# Integrity bases: degree rules and the Hironaka decomposition

## Statement and common ground

**Conventions.** $G$ is a finite group of real orthogonal $n\times n$ matrices. It acts on $P=\mathbb C[x_1,\dots,x_n]$ by $(gq)(x)=q(g^{-1}x)$, and $R$ is the ring of invariants. The average $\bar q=|G|^{-1}\sum_g gq$ projects $P$ onto $R$. A reflection is an element whose fixed space is a hyperplane, its mirror. $G$ contains $N$ reflections, with mirrors $\ell_a(x)=0$ given by linear forms, and is a reflection group if they generate it.

*Primary invariants* are $n$ homogeneous invariants $f_i$ of positive degrees $d_i$ with no common zero in $\mathbb C^n$ other than the origin. Noether normalisation supplies such a set. Write $A=\mathbb C[f_1,\dots,f_n]$, $D=\prod_i d_i$ and $J=\det(\partial_k f_i)$, where $\partial_k=\partial/\partial x_k$.

**What is to be shown.** For any such $G$ there are homogeneous *secondary invariants* $\eta_1=1,\eta_2,\dots,\eta_t$ giving the Hironaka decomposition

$$R=\bigoplus_{j=1}^{t}\eta_jA,\qquad t=\frac{D}{|G|}.\tag{1}$$

For a reflection group the primaries can be chosen so that $R=A$, a free polynomial ring, and then

$$D=|G|,\qquad \sum_i(d_i-1)=N,\qquad J=c\prod_{a=1}^{N}\ell_a,\quad c\neq0.\tag{2}$$

**Why a decomposition exists.** By Macaulay's theorem the primaries form a regular sequence. They are therefore algebraically independent, and $P$ is a free $A$-module of finite rank, with a basis taken from any graded complement $H$ of the ideal $(f_1,\dots,f_n)$. Maschke's theorem lets us choose $H$ stable under $G$. Then $P=A\otimes H$, with $G$ acting on the second factor, so $R=A\otimes H^G$. A homogeneous basis of the invariant part $H^G$ is a set of secondaries, and $t=\dim H^G$ remains to be counted.

**Where generation by reflections enters.** Let $G$ be a reflection group and $I$ the ideal of $P$ generated by the invariants of positive degree. Suppose $\sum_i u_iq_i=0$, with homogeneous $u_i\in R$ and $q_i\in P$, and with $u_1$ outside the ideal of $R$ generated by the other $u_i$. We claim $q_1\in I$.

Averaging the relation shows that $\bar q_1$ is not a nonzero constant, so $\bar q_1\in I$; this settles degree zero. For a reflection $\sigma$ with form $\ell$, the difference $q_i-\sigma q_i$ vanishes on the mirror, and the polynomials $(q_i-\sigma q_i)/\ell$ obey the same relation in lower degree. By induction $\sigma q_1\equiv q_1$ modulo $I$. The reflections generate $G$, so $q_1\equiv\bar q_1\equiv0$.

**Why the ring is then free.** By Hilbert's basis theorem $I$ has a finite minimal set of homogeneous invariant generators $f_1,\dots,f_r$. Averaging and induction on the degree show that they generate $R$ as an algebra. Suppose $h(f)=0$ is a nontrivial homogeneous relation of least degree, with $f_i$ given weight $d_i$. The $u_i=\partial h/\partial f_i$ are then not all zero. Number them so that $u_1,\dots,u_m$ minimally generate their ideal in $R$, and write $u_j=\sum_{i\le m}b_{ji}u_i$ for $j>m$, with homogeneous $b_{ji}\in R$. Differentiating the relation gives

$$\sum_{i\le m}u_i\Big(\partial_kf_i+\sum_{j>m}b_{ji}\,\partial_kf_j\Big)=0.$$

By the claim, the bracket with $i=1$ lies in $I$; having degree $d_1-1$, it lies in $(f_2,\dots,f_r)$. Multiply it by $x_k$ and sum over $k$: Euler's theorem puts $d_1f_1$ in that ideal, contradicting minimality. The $f_i$ are thus algebraically independent.

Each coordinate $x_k$ is a root of the monic polynomial $\prod_g(T-gx_k)$, whose other coefficients are invariants of positive degree. Hence $r=n$, and the $f_i$ have no common zero except the origin. They are primaries with $R=A$, that is, $t=1$. This is Chevalley's theorem.

## First route: traces and the pole of the Molien series

**One series, computed twice.** Let $M(s)=\sum_k s^k\dim R_k$, with $R_k$ the invariants of degree $k$. The dimension is the trace of the averaging projector on polynomials of that degree. In coordinates that diagonalise $g$, monomials are eigenvectors, and their eigenvalues sum as a product of geometric series to $1/\det(1-sg^{-1})$. Independently, the direct sum in (1) gives a basis of $R$ consisting of the products of $\eta_j$, of degree $e_j$, with monomials in the $f_i$. For $|s|<1$, therefore,

$$M(s)=\frac1{|G|}\sum_g\frac1{\det(1-sg)}=\frac{\sum_j s^{e_j}}{\prod_i(1-s^{d_i})}.\tag{3}$$

**Which elements matter near $s=1$.** Put $s=1-\epsilon$ and multiply by $\epsilon^n$. In the group sum the identity contributes 1. A reflection has eigenvalues $1,\dots,1,-1$ and contributes $\epsilon/(2-\epsilon)$. Every other element has the eigenvalue 1 at most $n-2$ times and contributes $O(\epsilon^2)$. Thus

$$\epsilon^nM=\frac1{|G|}\Big[1+\frac N2\,\epsilon+O(\epsilon^2)\Big].$$

On the other side of (3), use $s^e=1-e\epsilon+O(\epsilon^2)$ and $1-s^d=d\epsilon\,[1-\tfrac12(d-1)\epsilon+O(\epsilon^2)]$. With $\langle e\rangle=\sum_je_j/t$,

$$\epsilon^nM=\frac tD\Big[1+\Big(\frac12\sum_i(d_i-1)-\langle e\rangle\Big)\epsilon+O(\epsilon^2)\Big].$$

Matching the two orders gives

$$t=\frac D{|G|},\qquad \sum_i(d_i-1)=N+2\langle e\rangle.\tag{4}$$

The first equation completes (1). For a reflection group $t=1$ and $\langle e\rangle=0$, which gives both degree rules in (2).

**The Jacobian follows from its degree.** Algebraic independence implies $J\ne0$, by the Jacobian criterion in characteristic zero. Differentiating $f_i(gx)=f_i(x)$ gives $J(gx)\det g=J(x)$. On a mirror this reads $-J=J$, so each $\ell_a$ divides $J$. An orthogonal reflection is fixed by its mirror, so no two forms are proportional, and their product divides $J$. For a reflection group, $J$ has degree $\sum_i(d_i-1)=N$, and the quotient is a nonzero constant.

## Second route: fibres of the map $x\mapsto f(x)$

**Count the solutions of $f_i(x)=y_i$.** In projective space the equations become $f_i(x)=y_ix_0^{d_i}$. A solution at infinity, $x_0=0$, would be a nonzero common zero of the primaries, so there is none. A projective variety that misses a hyperplane is finite. Bézout's theorem then gives $D$ solutions in $\mathbb C^n$, counted with multiplicity.

The critical values of the map have measure zero by Sard's theorem, and so do the images of the fixed spaces of the elements $g\neq1$. Choose $y$ outside these sets. Its fibre consists of $D$ simple points with trivial stabilisers, and these fall into $D/|G|$ orbits.

**Why orbits count secondaries.** Because the points are simple, $P/(f_1-y_1,\dots,f_n-y_n)$ is the algebra of all functions on the fibre. Setting $f_i=y_i$ in $P=A\otimes H$ identifies this quotient with $H$, compatibly with the action of $G$. The invariant functions are those constant on each orbit, so

$$t=\dim H^G=\text{number of orbits}=\frac D{|G|}.$$

This completes (1). For a reflection group $t=1$, so $D=|G|$. The rest of this route takes such a group, with $R=A$.

**Invariants can imitate local coordinates.** Let $p$ have stabiliser $G_p$, and let $\varphi$ be a $G_p$-invariant polynomial. Hermite interpolation supplies a polynomial that agrees with $\varphi$ through second order at $p$, and with zero through second order at the other points of its orbit. Its sum over $G$, divided by $|G_p|$, is a $G$-invariant that agrees with $\varphi$ through second order at $p$. Any $n$ invariants are polynomials in the $f_i$, so by the chain rule their Jacobian is divisible by $J$.

**Where $J$ can vanish.** If $G_p$ is trivial, imitate the coordinates $x_1,\dots,x_n$. The resulting Jacobian is 1 at $p$, so $J(p)\neq0$. The zeros of $J$ therefore lie in the finitely many fixed spaces of elements $g\ne1$. Each irreducible factor of $J$ vanishes on an irreducible hypersurface, which must be one of these spaces and hence a mirror. Thus $J=c\prod_a\ell_a^{k_a}$ with $c\neq0$.

**Why each exponent is 1.** Take orthonormal coordinates $w_1,\dots,w_{n-1},z$ in which the mirror of $\sigma$ is $z=0$. Each $f_i$ is even in $z$, so the column $\partial f_i/\partial z$ vanishes on the mirror, and $k_a\ge1$.

Now choose $p$ on this mirror and outside the fixed spaces of all other elements $g\neq1$, so that $G_p=\{1,\sigma\}$. Imitate $w_1,\dots,w_{n-1},z^2$. Their Jacobian is $2z$ plus terms of second order about $p$, so it is not divisible by $z^2$. Neither is $J$, and $k_a=1$. Hence $J=c\prod_a\ell_a$, and comparing degrees gives $\sum_i(d_i-1)=N$.

## The group $T_h$ and pyrite

**Primaries borrowed from $O_h$.** Pyrite, FeS₂, has space group $Pa\bar3$ and lattice constant $a$ = 5.4178 Å at 295 K (compiled value, Dalton Transactions, 2019). Its point group $T_h$ consists of the 24 combinations of sign changes and cyclic permutations of $x,y,z$. Admitting all permutations gives the reflection group $O_h$, of order 48. Take

$$f_1=x^2+y^2+z^2,\qquad f_2=x^2y^2+y^2z^2+z^2x^2,\qquad f_3=x^2y^2z^2.$$

The squares $x^2,y^2,z^2$ are the roots of $T^3-f_1T^2+f_2T-f_3$, so they vanish when all $f_i$ do. The $f_i$ are thus primaries for both groups. For $O_h$, $D=2\cdot4\cdot6=48$ gives $t=1$, and $1+3+5=9$ counts the mirrors. Their nine forms appear in

$$J=8xyz\,\eta,\qquad \eta=(x^2-y^2)(x^2-z^2)(y^2-z^2).$$

**The secondary and its degree.** $T_h$ retains the three coordinate mirrors. Equation (4) gives $t=48/24=2$ and $9=3+2\langle e\rangle$. Since $e_1=0$, the one nontrivial secondary has degree 6. The polynomial $\eta$ is invariant under $T_h$ and odd under $x\leftrightarrow y$, so it lies outside $A$ and serves: $R=A\oplus\eta A$. Its square, the discriminant of the cubic, returns to $A$:

$$\eta^2=f_1^2f_2^2-4f_2^3-4f_1^3f_3+18f_1f_2f_3-27f_3^2.$$

No other primaries can give $t=1$. By (4) three degrees would need sum 6 and product 24, whereas that sum limits the product to 8.

**The same count by traces.** The identity, three twofold rotations, eight threefold rotations and their products with the inversion give

$$\begin{aligned}M(s)&=\frac1{24}\Big[\frac1{(1-s)^3}+\frac3{(1-s)(1+s)^2}+\frac8{1-s^3}\\&\qquad+\frac1{(1+s)^3}+\frac3{(1+s)(1-s)^2}+\frac8{1+s^3}\Big]\\&=\frac{1+s^6}{(1-s^2)(1-s^4)(1-s^6)}.\end{aligned}$$

The distance $\epsilon=1-s$ from the pole is varied in the plot of $|G|\,\epsilon^3M$ for $T_h$ and for $O_h$, whose series has the same denominator and the numerator 1. Both curves tend to 1 as $\epsilon\to0$, which expresses $t=D/|G|$. Their tangents there are $1+N\epsilon/2$, so the initial slopes count the mirrors, three for $T_h$ and nine for $O_h$.

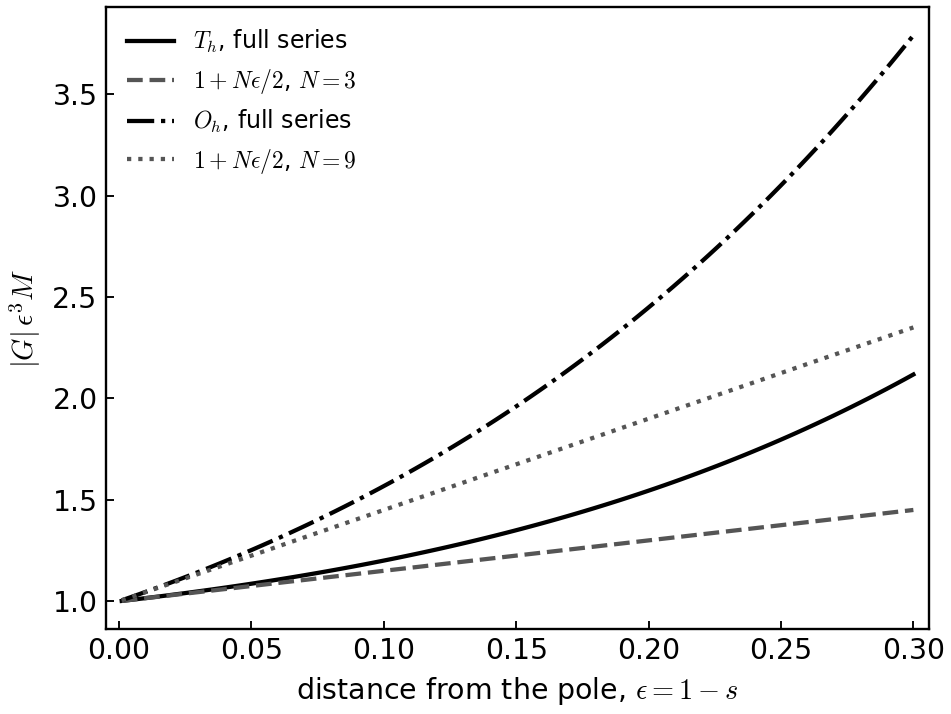

**The same count by fibres.** At $(1,2,3)$ the primaries take the values 14, 49 and 36. Six orderings and eight sign choices give the 48 points of the fibre. They form two $T_h$ orbits, with $\eta$ = -120 at $(1,2,3)$ and $\eta$ = 120 at $(2,1,3)$. In pyrite the planes $(123)$ and $(213)$ therefore share the spacing $a/\sqrt{f_1}$ = 1.448 Å, although no element of the point group relates them.

**What a quartic cannot distinguish.** A uniaxial strain of size $\gamma$ along the unit vector $(x,y,z)$ stores the energy density $\tfrac12L\gamma^2$ in linear elasticity. The modulus $L$ is a quartic invariant, hence a combination of $f_1^2$ and $f_2$. In terms of the Voigt stiffness constants,

$$L=C_{11}f_1^2-2(C_{11}-C_{12}-2C_{44})f_2.$$

Compiled values for a natural crystal are $C_{11}$ = 381.8 GPa, $C_{12}$ = 31 GPa and $C_{44}$ = 109.4 GPa ("Elastic Constants of Pyrite", J. Appl. Phys., temperature not stated). They give $L$ = 315.8 GPa along $[110]$ and 293.8 GPa along $[111]$. Being free of $\eta$, $L$ has the full symmetry $O_h$. A totally symmetric tensor is equivalent to a form whose degree is its rank, so six is the lowest rank at which such a tensor distinguishes $T_h$ from $O_h$.

## What each route assumes

**Both** take a finite group of real orthogonal matrices, complex coefficients and homogeneous primaries with no nonzero common zero. They share the decomposition $P=A\otimes H$ and, for (2), Chevalley's theorem. Neither uses the other's count. The number $t$ depends on the chosen primaries: replacing $f_1$ by $f_1^2$ doubles it.

**The trace route** uses the grading, the diagonalisability of each element and the Jacobian criterion. Reality of $G$ enters through the eigenvalue $-1$ of a reflection, which fixes the coefficient $N/2$. This route obtains the sum rule first and the Jacobian from it. It also gives the mean secondary degree for any $G$.

**The fibre route** uses the theorems of Bézout and Sard, interpolation and the algebraic closure of $\mathbb C$. Complex points must be counted: in the example, a fibre with $f_1<0$ contains no real point. Reality of $G$ enters through the stabiliser of order two at a general point of a mirror. This route obtains the Jacobian first and the sum rule from it. Since the functions on an orbit with trivial stabiliser carry the regular representation, it also shows that $H$ consists of $t$ copies of that representation.